CONVERSION TIME OF DIFFUSION-LIMITED SLABS, WIRES AND PARTICLES

The result. A solid is converted from its surface inward by a species that diffuses through the layer already converted. With fixed outer radius R, fast reaction at the interface and small C₀/N, full conversion takes

T_d = N R² / (2 d D C₀),

with d = 1 for a slab of half-thickness R open at both faces, d = 2 for a long cylinder and d = 3 for a sphere. A cylinder whose unconverted core has shrunk to radius r has taken

t(r) = (N/(D C₀)) [ (R² − r²)/4 − (r²/2) ln(R/r) ].

The comments below are keyed to the phrases of this result. The running case is a silicon nanowire that turns into oxide, with expansion and stress neglected.

COMMENTS ON THE TERMS

1. On "N". N is the number of oxidant molecules consumed per unit volume of solid swept by the interface. For Si + O₂ → SiO₂ one molecule is consumed per silicon atom, so N equals the number density of silicon atoms in the core.

2. On "fixed outer radius". Neglecting expansion means that each volume of silicon is replaced by an equal volume of oxide. The oxide then fills the region between the core radius s(t) and R, and the outer surface stays at R. Neglecting stress means that D, C₀ and the interface reaction do not depend on s.

3. On "C₀" and "D". C₀ is the concentration of dissolved oxidant in the oxide just inside the outer surface, held constant in time. D is the diffusion coefficient of the oxidant in the oxide, the same at every place and time.

4. On "fast interface reaction". Every molecule that reaches the core is consumed at once, so the dissolved concentration C is zero at the interface. Comment 9 turns "fast" into a condition for full conversion.

5. On the equations behind the words. Let ρ be the distance from the centre plane, axis or point. The problem for C(ρ,t) and s(t) is

(E1) ∂C/∂t = D ρ¹⁻ᵈ ∂(ρᵈ⁻¹ ∂C/∂ρ)/∂ρ for s < ρ < R,
(E2) C(R,t) = C₀ and C(s,t) = 0,
(E3) N ds/dt = −D ∂C/∂ρ at ρ = s,
(E4) s(0) = R, with no oxidant in the core.

In (E3) the inward flux D ∂C/∂ρ, in molecules per area and time, pays for the volume −ds/dt swept per area and time. The minus sign expresses that the core shrinks while C rises outward.

FIRST DERIVATION: STEADY PROFILE AND MOVING INTERFACE

6. On "small C₀/N". Measure lengths in R, concentration in C₀ and time in N R²/(D C₀):

ξ = ρ/R, σ = s/R, c = C/C₀, θ = D C₀ t/(N R²).

Then (E1) and (E3) become

(C₀/N) ∂c/∂θ = ξ¹⁻ᵈ ∂(ξᵈ⁻¹ ∂c/∂ξ)/∂ξ, dσ/dθ = −∂c/∂ξ at ξ = σ.

The ratio C₀/N multiplies the time derivative and appears nowhere else. The first route sets this term to zero. The profile at each instant is then the steady one for the current core radius.

7. On the steady profile. Without the time derivative, ρᵈ⁻¹ ∂C/∂ρ does not depend on ρ. Call it K. Integrating ∂C/∂ρ = K ρ¹⁻ᵈ from s to R and using (E2) gives

C₀ = K G(s), G(s) = ∫ₛᴿ x¹⁻ᵈ dx.

The three cases are

slab: G = R − s,
cylinder: G = ln(R/s),
sphere: G = 1/s − 1/R.

At the interface ∂C/∂ρ = C₀/(sᵈ⁻¹ G(s)), and (E3) becomes

dt = −(N/(D C₀)) sᵈ⁻¹ G(s) ds.

8. On the integration. The core radius runs from R down to r, so the minus sign exchanges the limits:

t(r) = (N/(D C₀)) ∫ᵣᴿ sᵈ⁻¹ G(s) ds.

Slab. The integral of R − s from r to R is (R − r)²/2. At r = 0 it is R²/2.

Cylinder. Integrate by parts, with d ln(R/s)/ds = −1/s:

∫ s ln(R/s) ds = (s²/2) ln(R/s) + s²/4.

The upper limit gives R²/4, since ln 1 = 0. Subtracting the lower limit gives

∫ᵣᴿ s ln(R/s) ds = (R² − r²)/4 − (r²/2) ln(R/r).

This is the bracket of the result. As r → 0 the product r² ln(R/r) tends to zero, and R²/4 remains.

Sphere. The integrand is s²(1/s − 1/R) = s − s²/R, so

∫ᵣᴿ (s − s²/R) ds = R²/6 − r²/2 + r³/(3R).

At r = 0 it is R²/6. The three values R²/2, R²/4 and R²/6 are R²/(2d), which proves the result for T_d.

9. On how fast "fast" must be. Let the reaction consume k Cᵢ molecules per area and time, where Cᵢ is the concentration at the interface and k a first-order rate constant. The interface flux j obeys two relations:

j = k Cᵢ, C₀ − Cᵢ = j sᵈ⁻¹ G(s)/D.

Eliminating Cᵢ gives C₀/j = 1/k + sᵈ⁻¹ G(s)/D. Since Cᵢ ≤ C₀, dissolved oxidant at the interface may be dropped beside N when C₀/N is small, and dt = −(N/j) ds. For full conversion

t = N R/(k C₀) + N R²/(2 d D C₀).

The first term divided by the second is 2 d D/(k R). "Fast interface reaction" therefore means k R ≫ 2 d D for full conversion. At given k and D this condition becomes harder to meet as the wire becomes thinner.

10. On the speed of the interface. Comment 7 gives −ds/dt = (D C₀/N)/(sᵈ⁻¹ G(s)). For the cylinder the denominator s ln(R/s) has the derivative ln(R/s) − 1, which vanishes at s = R/e. The interface slows until the core radius is R/e and then accelerates. Two effects compete: the oxide path lengthens, while the core offers less area on which the arriving oxidant is spent. For the slab the denominator R − s grows throughout, so the interface slows to the end.

SECOND DERIVATION: TIME-INTEGRATED CONCENTRATION

11. On a route without a steady profile. Define the concentration accumulated over time at a fixed place,

u(ρ,t) = ∫₀ᵗ C(ρ,t′) dt′, with C = 0 in the core.

Two of its values are known. At the outer surface u(R,t) = C₀ t. At the interface u(s,t) = 0, because that place has been in the core until now. The elapsed time is therefore the rise of u across the oxide, divided by C₀.

12. On the slope of u. Let the interface pass the place ρ at time τ(ρ). For later times u is the integral of C from τ to t, and

∂u/∂ρ = ∫_τ^t ∂C/∂ρ dt′ − C(ρ,τ) dτ/dρ.

The last term vanishes since C = 0 at the interface. Hence D ∂u/∂ρ is the number of molecules that have passed inward through unit area at ρ since the start.

These molecules are now inside ρ, either consumed or dissolved. The area at ρ is proportional to ρᵈ⁻¹, and the same geometric factor stands on both sides of the balance:

(E5) D ρᵈ⁻¹ ∂u/∂ρ = ∫ₛᵖ (N + C) xᵈ⁻¹ dx, with upper limit p = ρ.

No term of (E1) has been dropped up to this point.

13. On "small C₀/N", second reading. In (E5) dissolved molecules stand beside consumed ones. Dropping C beside N leaves

∂u/∂ρ = (N/(d D)) (ρ − sᵈ ρ¹⁻ᵈ).

At the moment when s = r, integrate from r to R and use the two known values of u:

C₀ t(r) = (N/(d D)) ∫ᵣᴿ (ρ − rᵈ ρ¹⁻ᵈ) dρ.

For the cylinder the integral is (R² − r²)/2 − r² ln(R/r). With the prefactor N/(2D) this gives

t(r) = (N/(D C₀)) [ (R² − r²)/4 − (r²/2) ln(R/r) ].

For full conversion let r → 0. The slope becomes N ρ/(d D), its integral is N R²/(2 d D), and T_d = N R²/(2 d D C₀) follows for all three shapes in one step.

14. On where 2d comes from. At full conversion u = N ρ²/(2 d D). Its Laplacian must equal N/D, and the Laplacian of ρ² in d dimensions is 2d: each of the d Cartesian directions contributes 2.

15. On the error made by dropping C. The maximum principle for the diffusion equation, with boundary values C₀ and 0 and no oxidant at the start, gives 0 ≤ C ≤ C₀. The factor N + C in (E5) thus lies between N and N + C₀. The integrations of comment 13 preserve this order, so the time t* that solves (E1) to (E4) in full obeys

t(r) ≤ t* ≤ (1 + C₀/N) t(r)

for every core radius r, down to r = 0. The formula errs on the short side, by at most the fraction C₀/N of itself.

16. On a test of this bound. For the slab (E1) to (E4) have a closed solution. With depth y = R − ρ, the interface lies at y = 2λ√(Dt) and

C = C₀ [1 − erf(y/(2√(Dt)))/erf λ].

Inserting this into (E3) gives √π λ exp(λ²) erf λ = C₀/N. The two interfaces meet at the centre plane when 2λ√(Dt) = R, so the full time divided by T₁ is (C₀/N)/(2λ²). For C₀/N = 0.1, a value chosen for this test, the ratio is 1.033. It lies between 1 and 1 + C₀/N, as the bound requires.

WHAT EACH ROUTE ASSUMES

17. Common premises. Both routes use a fixed outer radius, constant D, C₀ and N, Fick's law in the oxide, a core free of oxidant, a sharp interface, and the symmetry of the slab, the long cylinder or the sphere.

18. The first route. It assumes in addition that the profile is steady at every instant. For the cylinder its own solution gives, in the scaled variables of comment 6,

∂c/∂θ = ln(1/ξ) / (σ² [ln(1/σ)]³).

At a fixed place ξ < 1 this grows without bound as σ → 0. A small C₀/N therefore does not keep the dropped term small up to the last instant, and the first route alone does not bound the error of T₂. In return it yields the profile and the interface speed, and it admits a finite k, as in comment 9.

19. The second route. It assumes no steady profile. It uses C = 0 at the interface, which removes the term with dτ/dρ in comment 12, and an interface that never moves back. The latter follows from the premises: C ≥ 0 in the oxide and C = 0 at s make ∂C/∂ρ ≥ 0 there, so ds/dt ≤ 0 by (E3). Its one approximation is to drop C beside N in a count of molecules, and comment 15 bounds the effect on the time.

20. Why the routes agree. Both times are N/(D C₀) times the integral of xᵈ⁻¹ρ¹⁻ᵈ over the triangle r < x < ρ < R. The first route integrates over ρ first, the second over x first. The integrand is positive, so the order does not matter.

THE RESULT IN USE

21. A model silicon nanowire. Take R = 50 nm and the assumed parameters N = 5 × 10²² cm⁻³, C₀ = 5 × 10¹⁶ cm⁻³ and D = 5 × 10⁻⁹ cm²/s, with fast interface reaction as a premise. The times below belong to this model.

Full conversion of the wire: 1250 s.
Core reduced to r = 10 nm: 1040 s.
Slab of half-thickness R: 2500 s.
Sphere of radius R: 833 s.

Here C₀/N is 1.0 × 10⁻⁶, which by comment 15 is an upper bound on the relative amount by which the full solution exceeds these times. By comment 9 the reaction term for full conversion of the wire is below 1 percent of the diffusion term if k exceeds 0.400 cm/s.

22. On converted volume against time. Let f = (r/R)ᵈ be the unconverted fraction of the volume. Dividing the times of comment 8 by T_d removes all material parameters:

slab: t/T₁ = (1 − f)²,
cylinder: t/T₂ = 1 − f + f ln f,
sphere: t/T₃ = 1 − 3 f^(2/3) + 2f.

Half the volume is converted after the fraction 1/4 of the full time in the slab, 0.153 in the cylinder and 0.110 in the sphere. The order reflects the geometry: the outer half of the volume lies in a thinner shell as d increases. For the wire, an etch that removes the oxide after the time 192 s takes away half of the cross-section and leaves a core of radius R/√2, which is 35.4 nm in the model.

Slab, cylinder and sphere are compared by the part t/T_d of its own full time that each needs to convert the fraction 1 − f of its volume; no material parameter enters. At every stage between start and full conversion the slab has used the largest part of its time and the sphere the smallest. All three curves steepen toward the end, so equal steps in converted volume take longer and longer.

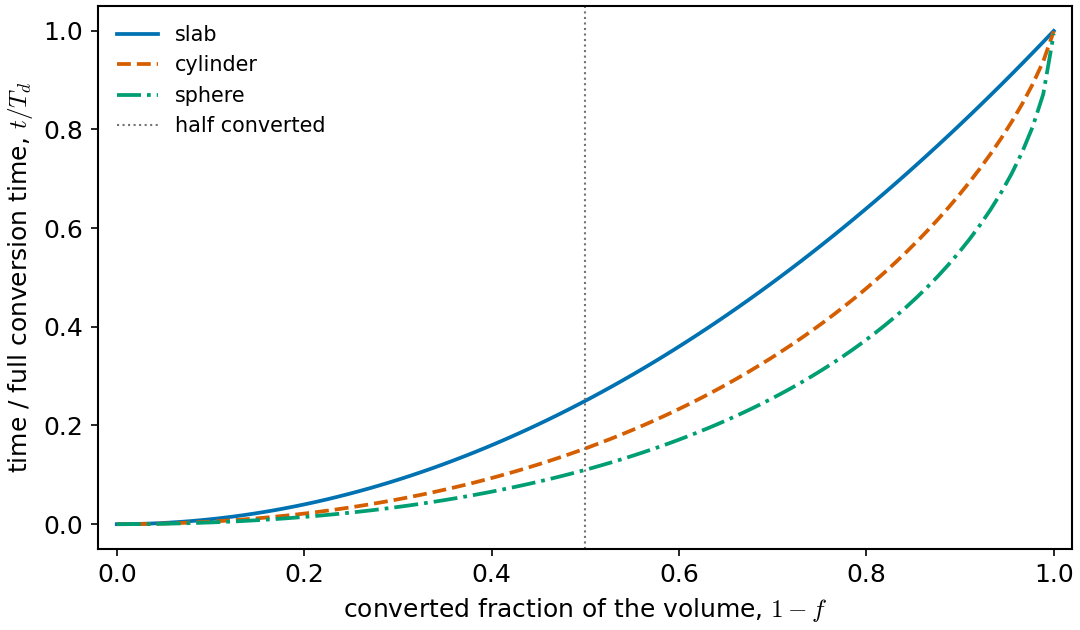

